Dear colleague,

The oxygen that reaches the hot zone of your nitrogen-purged germanium furnace through its open mouth follows from one flux balance. The temperature rise along the mouth enters through the ratio of purge velocity to diffusivity. Below I derive the oxygen mole fraction at the hot end, show what oxygen uptake by the germanium does to it, and work out one case at 800 K.

## Premises and conventions

Let $z$ run inward along the tube, from the open end at $z=0$ to the entrance of the hot zone at $z=L$. The symbol $x(z)$ is the mole fraction of O$_2$, and $v(z)>0$ is the speed of the purge, which flows outward, towards $-z$. Molar fluxes are counted positive inward. Index 1 marks values at $z=0$, index 2 those at $z=L$. I assume the following.

1. The state is steady, and all quantities depend on $z$ alone. The tube has a constant cross-section, and the flow is uniform across it.
2. The gas is an ideal binary mixture of O$_2$ and N$_2$ at uniform pressure $p$. Air is treated as such a mixture, and its oxygen fraction $x(0)$ is held fixed at the open end.
3. Pure N$_2$ enters beyond $z=L$, and the mouth is the one opening to the air.
4. The germanium and the walls take up no oxygen. I relax this premise further below.
5. Thermal diffusion is left out. The binary diffusivity does not depend on composition and varies as $D=D_1(T/T_1)^{7/4}$.
6. The temperature profile is linear, with $T_2>T_1$:
$$T(z)=T_1+(T_2-T_1)\frac{z}{L}.$$

## Step 1: the flux balance

Let $c=p/(RT)$ be the total molar concentration, and let $N_{\rm O}$ and $N_{\rm N}$ be the molar fluxes of the two gases. Their sum is $N=N_{\rm O}+N_{\rm N}$. Fick's law, written relative to the molar-average velocity, gives
$$N_{\rm O}=xN-cD\frac{dx}{dz}.$$

In a steady state without sources in the mouth, $N_{\rm O}$ has the same value at every $z$. No oxygen is supplied or consumed beyond $z=L$, so that value is zero. The total flux is then the nitrogen flux, $N=-cv$, and the balance becomes
$$0=-cvx-cD\frac{dx}{dz},\qquad\text{hence}\qquad \frac{dx}{dz}=-\frac{v}{D}\,x .$$

Inward diffusion and outward flow of oxygen cancel at each cross-section. No step required $x$ to be small, so the equation also holds at the open end, where the gas is air.

The gradient in Fick's law is that of the mole fraction. This matters because $c$ itself varies with temperature. With $v=0$ the balance gives a uniform $x$, as it must when thermal diffusion is left out. Had we written the diffusive flux as $-D\,d(cx)/dz$, then $cx$ would have obeyed the equation just found for $x$. Since $c_1/c_2=T_2/T_1$, the predicted $x(L)$ would have been too large by the factor $T_2/T_1$.

## Step 2: integration along the mouth

Separating the variables and integrating from $0$ to $L$ gives
$$\frac{x(L)}{x(0)}=e^{-P},\qquad P=\int_0^L\frac{v}{D}\,dz .$$

## Step 3: the temperature dependence

The total molar flux is the same at every $z$, so $cv$ is constant. At uniform pressure $c\propto 1/T$, and therefore
$$v=v_1\frac{T}{T_1}.$$

Dividing by the diffusivity of premise 5 gives
$$\frac{v}{D}=\frac{v_1}{D_1}\left(\frac{T}{T_1}\right)^{1-7/4}=\frac{v_1}{D_1}\left(\frac{T}{T_1}\right)^{-3/4}.$$

The local decay length of the oxygen fraction is $D/v=(D_1/v_1)(T/T_1)^{3/4}$. It grows towards the hot zone: heating speeds up the purge, but it raises the diffusivity by a larger factor.

## Step 4: the integral

For the linear profile, $dz=L\,dT/(T_2-T_1)$. Thus
$$P=\frac{v_1L}{D_1}\,\frac{T_1^{3/4}}{T_2-T_1}\int_{T_1}^{T_2}T^{-3/4}\,dT .$$

An antiderivative of $T^{-3/4}$ is $4T^{1/4}$, so
$$\boxed{\,\frac{x(L)}{x(0)}=\exp\left[-\frac{v_1L}{D_1}\,\frac{4T_1^{3/4}\left(T_2^{1/4}-T_1^{1/4}\right)}{T_2-T_1}\right]\,}$$

With $\theta=T_2/T_1$ the exponent takes the compact form
$$P=\frac{v_1L}{D_1}\,f(\theta),\qquad f(\theta)=\frac{4(\theta^{1/4}-1)}{\theta-1}.$$

As $\theta\to1$, the numerator behaves as $\theta-1$ and $f\to1$. This recovers the isothermal exponent $v_1L/D_1$.

## What this says about the purge

The function $f$ is the average of $(T/T_1)^{-3/4}$ over the mouth. That quantity falls from $1$ at the open end to $\theta^{-3/4}$ at the hot end, so
$$\theta^{-3/4}<f(\theta)<1 .$$

An isothermal estimate with the cold-end values $v_1$ and $D_1$ therefore predicts too little oxygen. One with the hot-end values $v_2$ and $D_2$ predicts too much.

The exponent is proportional to $v_1$, and so to the molar purge flow. Doubling the flow at fixed temperatures squares the ratio $x(L)/x(0)$. To reach a target fraction $x_{\rm t}<x(0)$, you need
$$v_{1,\rm t}=\frac{D_1}{L\,f(\theta)}\ln\frac{x(0)}{x_{\rm t}} .$$

## If the germanium takes up oxygen

Now replace premise 4 by a steady inward oxygen flux $J\ge0$, consumed beyond $z=L$ without release of gas. Keep the nitrogen feed fixed, so that $N_{\rm N}=-\Gamma$ with the same $\Gamma=c_1v_1$ as before. The total flux is $N=J-\Gamma$, and Fick's law reads
$$J=x(J-\Gamma)-cD\frac{dx}{dz},\qquad\text{hence}\qquad cD\frac{dx}{dz}=-\Gamma x-J(1-x).$$

Define $\varphi(z)=\int_0^z\Gamma/(cD)\,dz'$. Since $\Gamma/c$ is the velocity $v$ of Step 3, $\varphi(L)=P$. The product rule then gives
$$\frac{d}{dz}\left(x\,e^{\varphi}\right)=-\frac{J(1-x)}{cD}\,e^{\varphi}\le0 ,$$
because $x\le1$. Integrating from $0$ to $L$ yields $x(L)\le x(0)\,e^{-P}$. The boxed result is thus an upper bound on the oxygen fraction at the hot-zone entrance when the germanium acts as a sink.

## The case at 800 K

Take a tube of inner diameter 150 mm with a mouth of length 30 cm, whose temperature rises from 300 K to 800 K. The purge flow is 20 cm³/s, expressed as a volume at the cold-end temperature and the furnace pressure. For the model I use an assumed diffusivity $D_1$ of 0.2 cm²/s at the cold end and an assumed oxygen fraction $x(0)$ of 0.21.

Dividing the flow by the cross-section gives $v_1$ = 0.113 cm/s. The isothermal exponent is then $v_1L/D_1$ = 17.0. The temperature ratio $\theta$ = 2.67 gives $f$ = 0.667, so that $P$ = 11.3. The three estimates of the oxygen fraction at the hot-zone entrance are:

| Treatment of the mouth | Exponent | $x(L)$ |
|---|---|---|
| Isothermal, cold-end values | 17.0 | 8.90 × 10⁻⁹ |
| Linear temperature profile | 11.3 | 2.54 × 10⁻⁶ |
| Isothermal, hot-end values | 8.14 | 6.15 × 10⁻⁵ |

The cold-end estimate is too low by a factor of 286. The decay length $D/v$ rises from 1.77 cm at the open end to 3.69 cm at the hot end.

The hot-end temperature $T_2$ is varied in the plot below, which shows $x(L)$ for the three treatments with the mouth dimensions, $T_1$ = 300 K, the purge flow of 20 cm³/s, $D_1$ = 0.2 cm²/s and $x(0)$ = 0.21 held fixed. The three estimates merge as $T_2$ approaches $T_1$. With increasing $T_2$ the cold-end estimate stays constant while the other two rise, and the result for the linear profile lies between the isothermal estimates.

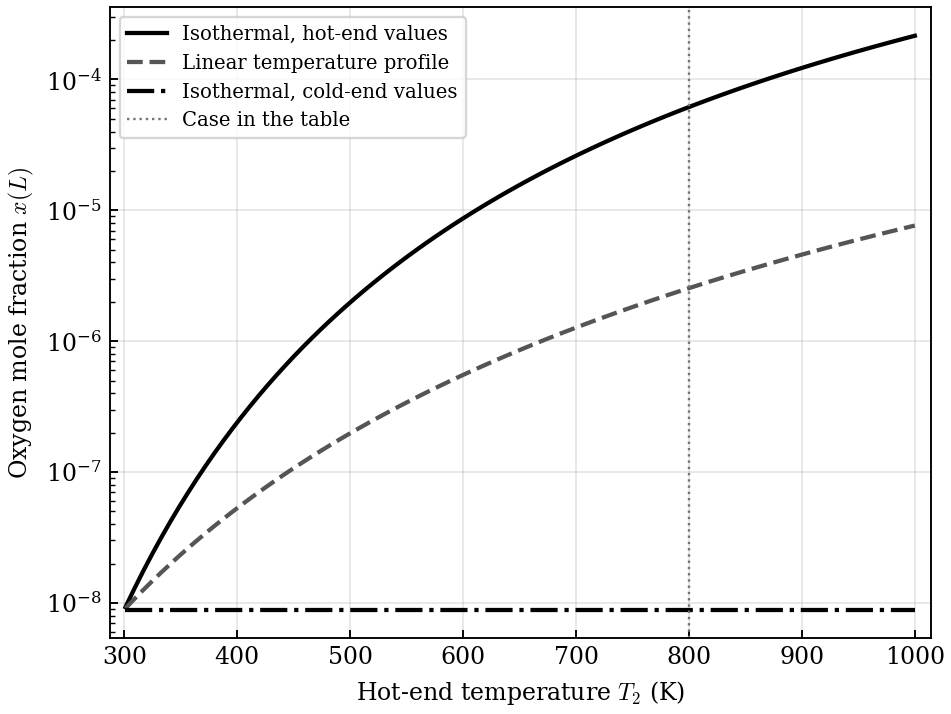

To bring the oxygen fraction down to a target of 10⁻⁷, the model calls for a purge flow of 25.7 cm³/s, again as a volume at 300 K and the furnace pressure. This is 1.29 times the original flow, while the oxygen fraction falls by a factor of 25.4.